\section{Low-pass law for periodic layout density: a two-site model}

Alternating logic and cache stripes give a chip a periodic pattern density. Polishing turns that density into a periodic oxide thickness, reduced by a factor that depends on the period. Two numbers per period, one for each kind of stripe, are enough to derive this factor in closed form.

\subsection{Premises and conventions}

Oxide covers metal lines and starts with uniform thickness $h_0$ above them. Its surface has raised areas above the lines, with step height $z_1$ over the recessed areas. The density $\rho(x)$ is the local area fraction of raised surface. The period $P$ spans one logic stripe plus one cache stripe, and the pattern repeats without end. An amplitude is half the difference between crest and trough.

The pad responds to an averaged density
\begin{equation}
\rho_{\rm eff}(x)=\int_{-\infty}^{\infty}G(u)\,\rho(x-u)\,du,\qquad
G(u)=\frac{e^{-u^2/(2s^2)}}{\sqrt{2\pi}\,s},
\end{equation}
where $s$ is the standard deviation of the kernel across the stripes.

While a step remains, the raised areas carry the whole load and are removed at the rate $K/\rho_{\rm eff}$; the recessed areas are not polished. Here $K$ is the rate on a flat film. The step is gone at time $t_1=z_1\rho_{\rm eff}/K$, and from then on the rate is $K$. For $t\ge t_1$ the oxide thickness over the lines is therefore
\begin{equation}
h=h_0-z_1-K(t-t_1)=h_0-z_1-Kt+z_1\rho_{\rm eff}.
\end{equation}
Once every position has passed its own $t_1$, thickness differences equal $z_1$ times differences in $\rho_{\rm eff}$. This is the state called local planarisation. The formula also requires that oxide remains over the lines.

\subsection{Two sites}

Put $x=0$ at the centre of a cache stripe and $x=P/2$ at the centre of a logic stripe. The densities there are $\rho_c>\rho_l$. Let the density pass smoothly between them:
\begin{equation}
\rho(x)=\rho_c\cos^2\frac{\pi x}{P}+\rho_l\sin^2\frac{\pi x}{P}
=\bar\rho+A\cos\frac{2\pi x}{P},
\end{equation}
with $\bar\rho=(\rho_c+\rho_l)/2$ and $A=(\rho_c-\rho_l)/2$. The two site values fix the whole profile. A single value could not carry a difference, so two is the smallest number of sites.

At a cache centre the kernel gives the logic density the weight
\begin{equation}
q=\int_{-\infty}^{\infty}G(u)\sin^2\frac{\pi u}{P}\,du=\frac{1-g}{2},\qquad
g=\int_{-\infty}^{\infty}G(u)\cos(ku)\,du,\quad k=\frac{2\pi}{P}.
\end{equation}
To find $g$, differentiate with respect to $k$, use $uG=-s^2\,dG/du$ and integrate by parts. This yields $dg/dk=-s^2k\,g$. Since $g=1$ at $k=0$,
\begin{equation}
g=e^{-k^2s^2/2}=e^{-2\pi^2s^2/P^2}.
\end{equation}
A shift by $P/2$ exchanges the two stripes, so the logic centre gives the cache density the same weight $q$. Averaging is thus a $2\times2$ matrix:
\begin{equation}
\begin{pmatrix}\rho_{{\rm eff},c}\\ \rho_{{\rm eff},l}\end{pmatrix}
=\begin{pmatrix}1-q&q\\ q&1-q\end{pmatrix}
\begin{pmatrix}\rho_c\\ \rho_l\end{pmatrix}.
\end{equation}
Its eigenvector $(1,1)$ has eigenvalue 1: the mean density is kept. Its eigenvector $(1,-1)$ has eigenvalue $1-2q=g$: the difference shrinks by $g$. The thickness amplitude is
\begin{equation}
a=\frac{z_1}{2}\left(\rho_{{\rm eff},c}-\rho_{{\rm eff},l}\right)=z_1A\,e^{-2\pi^2s^2/P^2}.
\end{equation}

\subsection{Comparison with the general statement}

For a density $\bar\rho+A\cos(kx+\varphi)$ with any phase $\varphi$, expand $\cos(kx+\varphi-ku)$ inside the average. The part odd in $u$ integrates to zero, which leaves
\begin{equation}
\rho_{\rm eff}(x)=\bar\rho+A\,g\cos(kx+\varphi).
\end{equation}
This is the general low-pass law. With $\varphi=0$ its values at $x=0$ and $x=P/2$ are those of the two-site matrix, and between the sites it is the same $\cos^2$, $\sin^2$ blend of the averaged values. The two-site model therefore reproduces the law without a discretisation error.

To keep the amplitude at or below a tolerance $d<z_1A$, require $z_1Ag\le d$. Taking logarithms gives $2\pi^2s^2/P^2\ge\ln(z_1A/d)$, whose right side is positive, so
\begin{equation}
P\le P_{\max}=\pi s\sqrt{\frac{2}{\ln(z_1A/d)}}.
\end{equation}
Equality gives $a=d$; an amplitude strictly below $d$ needs $P<P_{\max}$. If $d\ge z_1A$, every finite period meets the tolerance, because $g<1$.

\subsection{Numbers for logic and cache stripes}

The stripes have period $P=5$ mm, the polish lasts 200 s and the tolerance is $d=10$ nm. The other parameters are assumed and define a model system: $s=1.5$ mm, $z_1=700$ nm, $\rho_c=0.6$, $\rho_l=0.3$, $h_0=2000$ nm and $K=3$ nm/s. Hence $A=0.15$, $g=0.169$ and $q=0.415$.

An average cannot exceed the largest density, so every step is gone by $z_1\rho_c/K=140$ s, before the polish ends. The two sites then give:

\begin{center}
\begin{tabular}{lccc}
Site & $\rho$ & $\rho_{\rm eff}$ & $h$ (nm)\\
\hline
Cache centre & 0.6 & 0.475 & 1032.8\\
Logic centre & 0.3 & 0.425 & 997.2
\end{tabular}
\end{center}

Half the thickness difference is 17.8 nm, and the general law gives 17.8 nm. The next table repeats the comparison for half and twice the period. Here $q$ comes from numerical integration of its defining integral, and the last column from the exponential.

\begin{center}
\begin{tabular}{cccc}
$P$ (mm) & $q$ & $z_1A(1-2q)$ (nm) & $z_1Ae^{-2\pi^2s^2/P^2}$ (nm)\\
\hline
2.5 & 0.4996 & 0.09 & 0.09\\
5 & 0.4154 & 17.77 & 17.77\\
10 & 0.1793 & 67.34 & 67.34
\end{tabular}
\end{center}

The tolerance requires $P\le4.35$ mm, so the stripes as laid out fail. Within the model, any one of three changes brings the amplitude down to $d$:
\begin{itemize}
\item shorten the period to 4.35 mm;
\item raise $s$ to $(P/\pi)\sqrt{\ln(z_1A/d)/2}=1.73$ mm;
\item add fill to the logic stripes until $A=d/(z_1g)=0.0844$. With $\rho_c$ unchanged and the cosine profile retained, this means $\rho_l=0.431$.
\end{itemize}

\subsection{Stripes with sharp edges}

Now let the density jump between $\rho_c$ and $\rho_l$, with both stripes of width $P/2$. The Fourier series of this square wave contains the odd harmonics. The harmonic of order $m$ has period $P/m$, so the low-pass law multiplies it by $g^{m^2}$. At a cache centre the thickness exceeds its mean by
\begin{equation}
D=\frac{4z_1A}{\pi}\left(g-\frac{g^9}{3}+\frac{g^{25}}{5}-\dots\right)<\frac{4}{\pi}\,z_1A\,g.
\end{equation}
The bound follows because the terms alternate in sign and decrease in size. At a logic centre the thickness lies below its mean by the same $D$.

For the parameters above, $D=22.6$ nm, which is larger than the amplitude of the cosine profile. When $4z_1A/\pi>d$, a sufficient condition for $D<d$ is the period limit with $A$ replaced by $(4/\pi)\,A$:
\begin{equation}
P\le\pi s\sqrt{\frac{2}{\ln\left(4z_1A/(\pi d)\right)}}.
\end{equation}
For this model system the limit is 4.14 mm. Sharp edges thus tighten the period limit through the larger amplitude of their fundamental, while the exponential factor of that fundamental stays the same.

How short must the period be for each density profile to meet the tolerance? The thickness amplitudes $a$ of the cosine profile and $D$ of the sharp-edged stripes are plotted against $P$, with $s=1.5$ mm, $z_1=700$ nm, $\rho_c=0.6$ and $\rho_l=0.3$ held fixed. Both rise with the period and exceed $d=10$ nm at the layout period, but the sharp-edged stripes have the larger amplitude and so reach the tolerance at a shorter period, 4.14 mm instead of 4.35 mm.

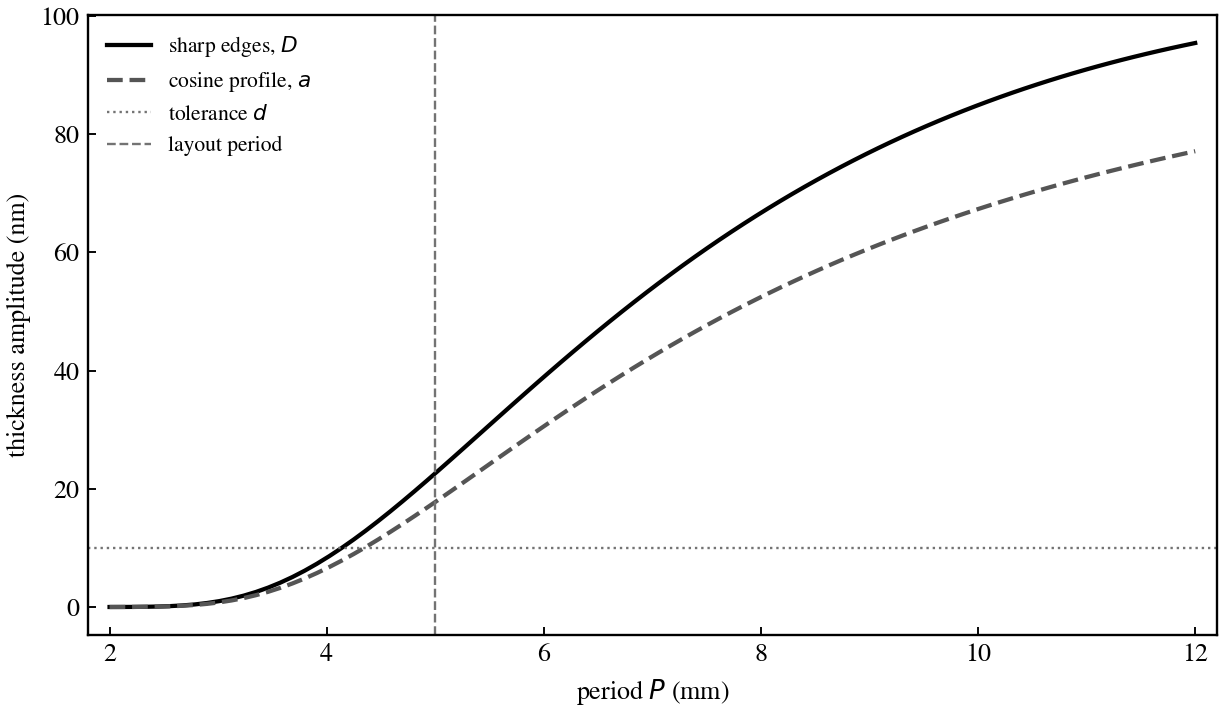

